The dashed curve in (a) is the wrong clock for choosing your window. It shows how long a pair lasts when both atoms know they are bonded. With stale data, one of them may not.

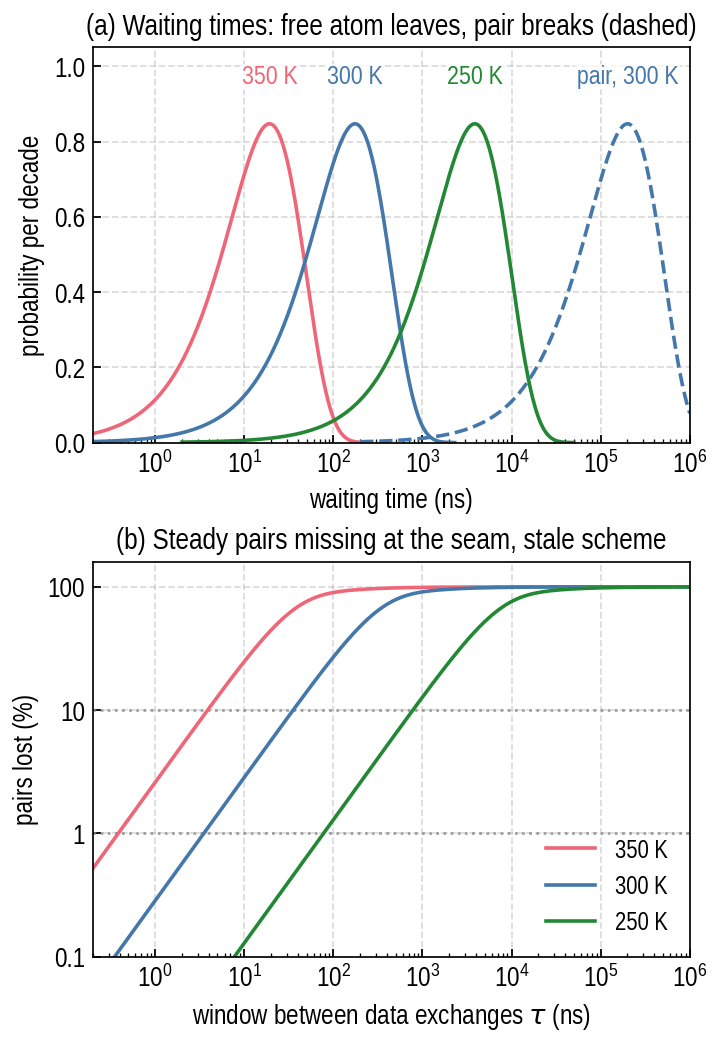

Suppose an atom arrives beside another across the seam midway through a window τ. Until the next exchange, the older atom still leaves at the free-atom rate, so the solid blue curve sets the limit at 300 K. Try τ = 10⁴ ns, only a twentieth of the dashed peak time, on the blue curve in (b): hardly any of the proper pair population remains.

For a 1% loss, use the τ where your temperature's curve meets the lower dotted line. You can check it against (a). A new pair is unprotected for τ/2 on average, so the loss is about $\tau/(2t)$, where $t$ is the solid peak time. That puts the 1% window at $t/50$.

If one fixed window must serve all three temperatures, take the salmon crossing. At 250 K, that means exchanging about 200 times more often than necessary.

These curves come from a two-site model with rough barriers for silver on Ag(100). A hop barrier 0.05 eV lower would shorten the 300 K window about sevenfold, so halve your chosen τ and check that the seam-pair count holds.